\section*{Ridge analysis on the wrong branch: minimising voids in a model copper bath}

Ridge analysis finds the best value of a quadratic response surface at a fixed distance from the centre of the design. The first attempt below is \textbf{wrong}. It seeks a minimum but takes the Lagrange multiplier above the largest eigenvalue of the quadratic part, and so it delivers the worst recipe at the chosen distance.

\subsection*{The model bath}

A copper electroplating bath contains three additives: an accelerator ($i=1$), a suppressor ($i=2$) and a leveller ($i=3$). Fill quality is scored by a void index $y$, a pure number for which smaller is better. The bath is a model system. Its concentrations and coefficients are assumed, and all numerical results belong to the model.

The concentrations $C_i$ are coded as
\begin{equation}
x_i=\frac{C_i-C_{i,0}}{s_i}.
\label{eq:code}
\end{equation}
The assumed centre values $C_{i,0}$ are 10, 200 and 4 ppm by mass, and the assumed steps $s_i$ are 4, 80 and 2 ppm. Vectors are columns, a prime denotes the transpose, and $I$ is the unit matrix. The distance of a recipe from the centre is $R=|x|=\sqrt{x'x}$, measured in these coded units.

The response is
\begin{equation}
y(x)=b_0+x'b+x'Bx ,
\label{eq:model}
\end{equation}
where $B$ is real and symmetric. Thus $B_{ii}$ is the coefficient of $x_i^2$, and $B_{ij}$ is half the coefficient of the interaction $x_ix_j$. The assumed coefficients are
\begin{equation}
b_0=8,\qquad
b=\begin{pmatrix}7\\ -8\\ 2\end{pmatrix},\qquad
B=\begin{pmatrix}2 & -2 & 0\\ -2 & 3 & -2\\ 0 & -2 & 4\end{pmatrix}.
\end{equation}
They are treated as known, without sampling error, and the model is assumed to hold for $R\le 1.5$.

Multiplication by $B$ confirms that the orthonormal vectors
\begin{equation}
v_1=\frac13\begin{pmatrix}2\\2\\1\end{pmatrix},\qquad
v_2=\frac13\begin{pmatrix}2\\-1\\-2\end{pmatrix},\qquad
v_3=\frac13\begin{pmatrix}1\\-2\\2\end{pmatrix}
\end{equation}
are eigenvectors with eigenvalues $\lambda_1=0$, $\lambda_2=3$ and $\lambda_3=6$, numbered in ascending order. Define $z_i=v_i'x$ and $c_i=v_i'b$. This change of axes preserves lengths, so $R^2=\sum_i z_i^2$. The components of $b$ are $c_1=0$, $c_2=6$ and $c_3=9$, and the response becomes
\begin{equation}
\begin{aligned}
y&=b_0+6z_2+9z_3+3z_2^2+6z_3^2\\
 &=y_s+3(z_2+1)^2+6\left(z_3+\tfrac34\right)^2 ,
\end{aligned}
\label{eq:canon}
\end{equation}
with $y_s=1.625$.

The coordinate $z_1$ is absent because both $\lambda_1$ and $c_1$ vanish. Changing the three coded concentrations in the proportion $2:2:1$ therefore leaves the void index unchanged. The line $z_2=-1$, $z_3=-3/4$ is a \emph{stationary ridge}: the gradient vanishes along it, and each of its points has the lowest value of the surface, $y_s$. Its closest approach to the centre is at $z_1=0$, at the distance $R_0=1.25$.

The engineering question is this: which recipe at $R=1$ has the smallest void index? That sphere does not reach the ridge, so the answer has to come from a constrained optimisation.

\subsection*{The wrong attempt}

\textbf{Step 1.} Attach the constraint with a multiplier $\mu$, using the sign convention
\begin{equation}
L=y(x)-\mu\,(x'x-R^2).
\end{equation}
Setting the gradient with respect to $x$ to zero gives $b+2Bx=2\mu x$, or
\begin{equation}
(B-\mu I)\,x=-\tfrac12 b .
\label{eq:stat}
\end{equation}

\textbf{Step 2.} Along the eigenvectors the three equations separate. For $\mu$ different from every eigenvalue,
\begin{equation}
z_i=\frac{c_i}{2(\mu-\lambda_i)},\qquad
R^2=\sum_i\frac{c_i^2}{4(\mu-\lambda_i)^2}.
\label{eq:z}
\end{equation}
For the model bath the multiplier must therefore satisfy
\begin{equation}
\frac{9}{(\mu-3)^2}+\frac{81}{4(\mu-6)^2}=R^2 .
\label{eq:radius}
\end{equation}

\textbf{Step 3 (wrong).} Argue that the optimum of a ridge analysis is the solution whose multiplier lies above all eigenvalues, and select
\begin{equation}
\mu>\lambda_3=6\qquad\text{(wrong for a minimum).}
\label{eq:wrong}
\end{equation}

\textbf{Step 4.} In that interval, Eq.~\eqref{eq:radius} with $R=1$ has the root $\mu_+=10.868$. The subscript $+$ labels this upper branch from here on. Equation~\eqref{eq:z} gives $z_1=0$, $z_2=0.381$ and $z_3=0.924$. Forming $\sum_i z_iv_i$ yields
\begin{equation}
x_+=(0.562,\ -0.743,\ 0.362)'\qquad\text{(wrong answer).}
\end{equation}
Decoded with Eq.~\eqref{eq:code}, the wrong recommendation is 12.25 ppm of accelerator, 140.5 ppm of suppressor and 4.72 ppm of leveller.

\subsection*{The symptom}

The vector $x_+$ has the required length and satisfies Eq.~\eqref{eq:stat}. Neither check can expose the mistake, since a constrained maximum passes both just as a constrained minimum does. The mistake appears when the recipe is put back into the response:
\begin{equation}
y_+=y(x_+)=24.17,\qquad y(0)=b_0=8.
\end{equation}
The supposedly optimised bath has a higher void index than the bath left at its centre values.

To turn this warning into a proof, compare $x_+$ with another point on the same sphere. The point $x=Rv_1$ has $z_2=z_3=0$, so Eq.~\eqref{eq:canon} gives it the value $b_0$. It is as far from the centre as $x_+$ and has a lower void index. Hence $x_+$ is not the minimum.

A second test needs no eigenvectors. The opposite point $-x$ lies on the same sphere as $x$, and the quadratic term is the same at both, so
\begin{equation}
y(x)-y(-x)=2\,x'b .
\label{eq:opposite}
\end{equation}
A minimiser on the sphere must therefore have $x'b\le0$. Since $b$ is the gradient at the centre, this says that the move must have no uphill component along that gradient. The attempt gives $x_+'b=10.61$, and reversing the move lowers the void index to 2.96.

The failure does not depend on the particular coefficients. From Eq.~\eqref{eq:z},
\begin{equation}
x'b=\sum_i\frac{c_i^2}{2(\mu-\lambda_i)} .
\label{eq:xb}
\end{equation}
Above the largest eigenvalue every denominator is positive. For any $b\neq0$, every point of the upper branch thus has $x'b>0$ and fails the test.

The same fault shows in a plot of the response against radius. Along a branch of solutions the gradient equals $2\mu x$, so $dy=2\mu\,x'dx=2\mu R\,dR$, that is,
\begin{equation}
\frac{dy}{dR}=2\mu R .
\label{eq:slope}
\end{equation}
At the wrong answer this slope is $21.7$. It is positive along the whole upper branch of the model, where $\mu>6$: the further the recipe is allowed to move, the worse the claimed optimum becomes.

\subsection*{The faulty line}

The faulty line is Eq.~\eqref{eq:wrong}. Steps 1 and 2 make no distinction between a maximum and a minimum, and Step 4 is correct arithmetic on the interval it was given. The direction of optimisation enters through the choice of that interval.

To see what the choice does, let $x$ satisfy Eq.~\eqref{eq:stat} with multiplier $\mu$. Let $w$ be any other recipe and put $d=w-x$. Expanding the quadratic and using $b+2Bx=2\mu x$ gives
\begin{equation}
y(w)-y(x)=d'(b+2Bx)+d'Bd=2\mu\,d'x+d'Bd .
\end{equation}
The squared lengths are related by $|w|^2-|x|^2=2\,d'x+d'd$. Eliminating $d'x$ leaves
\begin{equation}
y(w)-y(x)=d'(B-\mu I)\,d+\mu\left(|w|^2-|x|^2\right).
\label{eq:gap}
\end{equation}
No term has been dropped, so $d$ need not be small. If $w$ lies on the same sphere as $x$, the last term vanishes. With $d_i=v_i'd$,
\begin{equation}
y(w)-y(x)=\sum_i(\lambda_i-\mu)\,d_i^2\qquad\text{for }|w|=|x| .
\label{eq:sphere}
\end{equation}

For $\mu>\lambda_3$ every coefficient in this sum is negative, and so $y(w)<y(x)$ for every other point of the sphere. \emph{A solution with $\mu$ above the largest eigenvalue is the unique global maximum on its sphere.} In the attempt the three coefficients are $-10.87$, $-7.87$ and $-4.87$. Step 3 would be right for a score that is to be made large. Applied to a void index, it selects the worst fill available at that radius.

\subsection*{The mended derivation}

\textbf{The branch.} Keep Steps 1 and 2. A minimum requires the sum in Eq.~\eqref{eq:sphere} to be non-negative for all points of the sphere. Every coefficient is positive if Step 3 is replaced by
\begin{equation}
\mu<\lambda_1 .
\label{eq:right}
\end{equation}
\emph{A solution with $\mu$ below the smallest eigenvalue is the unique global minimum on its sphere.} The subscript $-$ labels this lower branch. Both statements rest on a quadratic response, a symmetric $B$ and a spherical constraint. Neither uses the signs of the eigenvalues, so they hold for bowls, domes and saddles alike.

\textbf{The root.} Differentiating the radius in Eq.~\eqref{eq:z} gives
\begin{equation}
\frac{d(R^2)}{d\mu}=-\frac12\sum_i\frac{c_i^2}{(\mu-\lambda_i)^3}.
\label{eq:mono}
\end{equation}
Suppose $b\ne0$, so that at least one $c_i$ is non-zero. On the upper branch the derivative is negative, and $R$ decreases monotonically towards zero as $\mu$ increases. On the lower branch it is positive, and $R$ increases monotonically from zero as $\mu$ rises from $-\infty$ towards $\lambda_1$. Each branch therefore contains at most one root for a given radius.

On the lower branch $|\mu-\lambda_i|\ge\lambda_1-\mu$ for each $i$, and $\sum_i c_i^2=|b|^2$. Equation~\eqref{eq:z} then gives $R\le|b|/[2(\lambda_1-\mu)]$. A root, if there is one, lies in
\begin{equation}
\lambda_1-\frac{|b|}{2R}\le\mu<\lambda_1 ,
\label{eq:bracket}
\end{equation}
which is a finite interval for bisection.

Whether a root exists depends on the behaviour near $\lambda_1$. If $b$ has a component along an eigenvector belonging to $\lambda_1$, the radius diverges as $\mu$ approaches $\lambda_1$, and the lower branch covers every radius. If it has none, the radius tends to a finite limit. The stationary ridge of the model is of the second kind, and Eq.~\eqref{eq:radius} gives
\begin{equation}
\lim_{\mu\to0^-}R^2=1+\frac{9}{16}=R_0^2 .
\end{equation}
The lower branch thus covers $0<R<R_0$ and ends where the sphere first touches the ridge.

\textbf{The corrected recipe.} The required radius $R=1$ is below $R_0$. With $|b|=10.82$, Eq.~\eqref{eq:bracket} confines the search to $-5.41\le\mu<0$, where the root of Eq.~\eqref{eq:radius} is $\mu_-=-0.940$. The coordinates are $z_1=0$, $z_2=-0.761$ and $z_3=-0.648$, so
\begin{equation}
x_-=(-0.724,\ 0.686,\ 0.075)',\qquad y_-=y(x_-)=1.86.
\end{equation}
The correct recommendation is 7.11 ppm of accelerator, 254.9 ppm of suppressor and 4.15 ppm of leveller.

The symptoms have gone. The void index is below $b_0$, the product $x_-'b=-10.40$ is negative, and the slope from Eq.~\eqref{eq:slope} is $-1.88$, so a slightly larger radius would improve the fill. Moreover, because $\mu_-<0$, the last term of Eq.~\eqref{eq:gap} is non-negative for every $|w|\le R$. This recipe is therefore the best one inside the sphere as well as on it.

\textbf{Radii that reach the ridge.} For $R\ge R_0$ the lower branch has no root. The upper branch still has one, because $c_3\neq0$ makes it cover every radius, but accepting that root would repeat the mistake. The minimum is found instead at $\mu=\lambda_1=0$, a value excluded in Step 2. The first separated equation, $(\lambda_1-\mu)z_1=-c_1/2$, then reads $0=0$ and leaves $z_1$ free. The other two put the point on the ridge, and the constraint fixes $z_1$ up to its sign:
\begin{equation}
z_1=\pm\sqrt{R^2-R_0^2},\qquad z_2=-1,\qquad z_3=-\tfrac34 .
\label{eq:ridge}
\end{equation}
The sum in Eq.~\eqref{eq:sphere} becomes $3d_2^2+6d_3^2$, which is non-negative. These points are global minima with $y=y_s$, and for $R>R_0$ there are two of them.

At $R=1.5$ the two values are $z_1=\pm0.829$. In the order accelerator, suppressor, leveller, the positive sign gives 8.54, 310.9 and 4.89 ppm. The negative sign gives 4.12, 222.4 and 3.78 ppm. Since all components of $v_1$ are positive, the second recipe uses less of every additive for the same void index.

\textbf{Repair by a change of sign.} For $R<R_0$, a routine written for maxima can be used if it is given $-y$, with both $b$ and $B$ negated. Its multiplier $\nu$ must exceed the largest eigenvalue of $-B$, which is $-\lambda_1$. Its stationarity condition, $(-B-\nu I)x=b/2$, is Eq.~\eqref{eq:stat} with $\mu=-\nu$. The requirement $\nu>-\lambda_1$ is then the same as Eq.~\eqref{eq:right}.

Negating the wrong answer is a different operation and does not repair it. If $-x_+$ were stationary with some multiplier $\tilde\mu$, adding its Eq.~\eqref{eq:stat} to that of $x_+$ would give $(\tilde\mu-\mu_+)x_+=-b$. Then $x_+$ would be parallel to $b$, and Eq.~\eqref{eq:stat} would make $b$ an eigenvector of $B$. In the model $b$ has components along two eigenvectors with different eigenvalues, so $-x_+$ is not stationary. Its void index exceeds the minimum by 1.10.

\subsection*{The size of the error}

The table compares the two answers at $R=1$ with the centre. The distance to the ridge is $[(z_2+1)^2+(z_3+3/4)^2]^{1/2}$ in coded units.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Centre & Wrong, $x_+$ & Correct, $x_-$\\
\hline
Accelerator (ppm) & 10 & 12.25 & 7.11\\
Suppressor (ppm) & 200 & 140.5 & 254.9\\
Leveller (ppm) & 4 & 4.72 & 4.15\\
Distance to the ridge & 1.25 & 2.17 & 0.26\\
Void index & 8 & 24.17 & 1.86\\
\hline
\end{tabular}
\end{center}

The wrong recipe moves both the accelerator and the suppressor in the direction opposite to the correct one, and it ends further from the ridge than it started. It raises the void index by 16.17. The correct recipe lowers it by 6.14, which is 96.3\% of the reduction $b_0-y_s$ obtained by going all the way to the ridge.

The error $\Delta y=y_+-y_-$ is the whole range of the response on the sphere. It has a compact form. Put $d=x_+-x_-$ and apply Eq.~\eqref{eq:gap} once about each of the two points:
\begin{equation}
\Delta y=d'(B-\mu_-I)\,d,\qquad \Delta y=d'(\mu_+I-B)\,d .
\end{equation}
Adding these removes $B$ and gives
\begin{equation}
\Delta y=\tfrac12(\mu_+-\mu_-)\,|x_+-x_-|^2 .
\label{eq:error}
\end{equation}
At $R=1$ the multipliers differ by 11.81 and the recipes are 1.944 coded units apart, so that $\Delta y=22.31$.

To follow the error with radius, multiply Eq.~\eqref{eq:stat} from the left by $x'$, which gives $x'Bx=\mu R^2-x'b/2$. Inserting this and Eq.~\eqref{eq:xb} into Eq.~\eqref{eq:model} gives the response at a stationary point,
\begin{equation}
y=b_0+\mu R^2+\sum_{i:\,c_i\ne0}\frac{c_i^2}{4(\mu-\lambda_i)} .
\label{eq:value}
\end{equation}
The next table uses this formula with the roots of Eq.~\eqref{eq:radius}. In its last row the minimum lies on the ridge, so $\mu_-=0$ and Eq.~\eqref{eq:ridge} applies.

\begin{center}
\begin{tabular}{cccccc}
\hline
$R$ & $\mu_+$ & $y_+$ (wrong) & $\mu_-$ & $y_-$ (correct) & $\Delta y$\\
\hline
0.25 & $26.83$ & 11.03 & $-16.70$ & 5.61 & 5.42\\
0.5 & $16.12$ & 14.72 & $-6.04$ & 3.81 & 10.90\\
1 & $10.87$ & 24.17 & $-0.94$ & 1.86 & 22.31\\
1.5 & $9.17$ & 36.48 & $0$ & 1.625 & 34.85\\
\hline
\end{tabular}
\end{center}

The error can also be bounded without finding a root. By Eq.~\eqref{eq:opposite}, the two points $\pm Rb/|b|$ differ in response by $2R|b|$, so the range on the sphere is at least that large. The linear term spans $2R|b|$ on the sphere and the quadratic term spans $(\lambda_3-\lambda_1)R^2$, so the range is at most their sum:
\begin{equation}
2R|b|\le\Delta y\le2R|b|+(\lambda_3-\lambda_1)R^2 .
\end{equation}
At $R=1$ the bounds are 21.63 and 27.63. As $R\to0$ they force $\Delta y/R\to2|b|$, so the error is of first order in the size of the move. Even at $R=0.25$, the wrong branch raises the void index of the model bath by 3.03 where the correct branch lowers it by 2.39.

The void index of both answers is plotted against $R$ for the assumed $b_0$, $b$ and $B$; the vertical gap between the curves is the error $\Delta y$. Starting from the centre value $b_0=8$, the wrong branch $y_+$ climbs ever more steeply and reaches 36.48 at $R=1.5$. The true minimum $y_-$ falls until the sphere touches the ridge at $R_0=1.25$, and beyond that it stays at $y_s=1.625$.

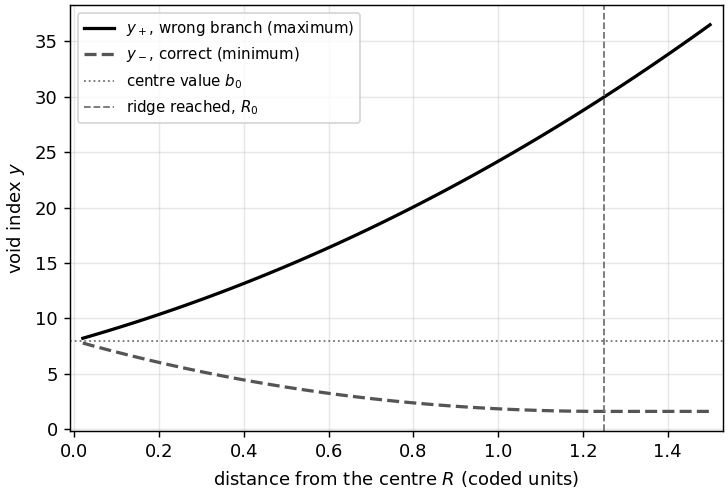

